A path-integral simulation replaces a quantum particle at temperature $T$ by a ring of $P$ beads joined by springs. For a harmonic oscillator of frequency $\omega$, the ring's kinetic energy can be measured in two ways with the same mean. The thermodynamic estimator is $K_T = PkT/2 - W$, where $W$ is the spring energy. The centroid-virial estimator is $K_C = kT/2 + U$, where $U$ is the bead-averaged potential energy of displacements from the ring's centre. The figure shows their exact variances, with $\beta = 1/kT$.

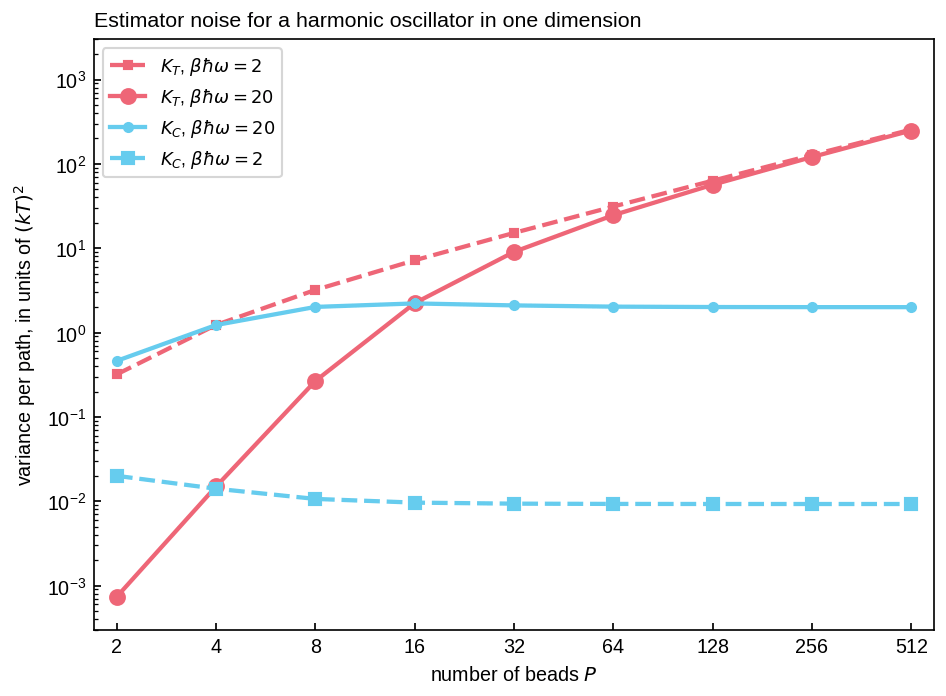

**One mode, two shares.** Apart from the motion of its centre, the ring has $P-1$ independent normal modes. Each carries a fluctuating energy with mean $kT/2$ and variance $(kT)^2/2$. Springs and potential are both quadratic, so they split this energy in a fixed ratio. The potential's share in mode $k$ is

$$f_k = \frac{(\beta\hbar\omega)^2}{(\beta\hbar\omega)^2 + 4P^2\sin^2(\pi k/P)}.$$

$K_C$ feels only the share $f_k$, and $K_T$ only $1-f_k$:

$$\frac{\mathrm{Var}\,K_C}{(kT)^2} = \tfrac12\sum_{k=1}^{P-1} f_k^2, \qquad \frac{\mathrm{Var}\,K_T}{(kT)^2} = \tfrac12\sum_{k=1}^{P-1} (1-f_k)^2.$$

**Left edge.** At $P=2$ there is a single mode, with spring term $4P^2 = 16$. For $\beta\hbar\omega = 20$ the potential term is 400, so the potential holds 25 times as much energy as the springs. Squared, that is the gap of nearly three decades between the solid curves. For $\beta\hbar\omega = 2$ the terms are 4 and 16, and the dashed curves lie in the opposite order.

**Right edge.** Extra beads add stiff modes, in which the springs take almost everything. Each adds nearly $\tfrac12$ to the red sum and almost nothing to the blue one. Hence red doubles when $P$ doubles, at either temperature, while blue levels off at a height set by the few soft modes.

**The crossing.** Subtract the two sums. The squares cancel, leaving

$$\mathrm{Var}\,K_T - \mathrm{Var}\,K_C = (kT)^2\sum_{k=1}^{P-1}\left(\tfrac12 - f_k\right) = kT\left(\langle W\rangle - \langle U\rangle\right).$$

A difference between two noises is thus a difference between two mean energies. Where the solid curves meet, at a bead number $P_\times$, springs and potential hold equal amounts, $(P_\times-1)kT/4$ each. The mean kinetic energy there follows from the crossing alone:

$$\langle K_C\rangle = \frac{kT}{2} + \frac{(P_\times-1)kT}{4} = \frac{(P_\times+1)\,kT}{4}.$$

Read $P_\times$ off the axis and compare the result with the many-bead limit, $(\hbar\omega/4)\coth(\beta\hbar\omega/2) \approx 5\,kT$. It falls about 15% short, and with fewer beads the shortfall grows. At this temperature, $K_T$ is the quieter estimator only while the ring is still too coarse to give the right energy.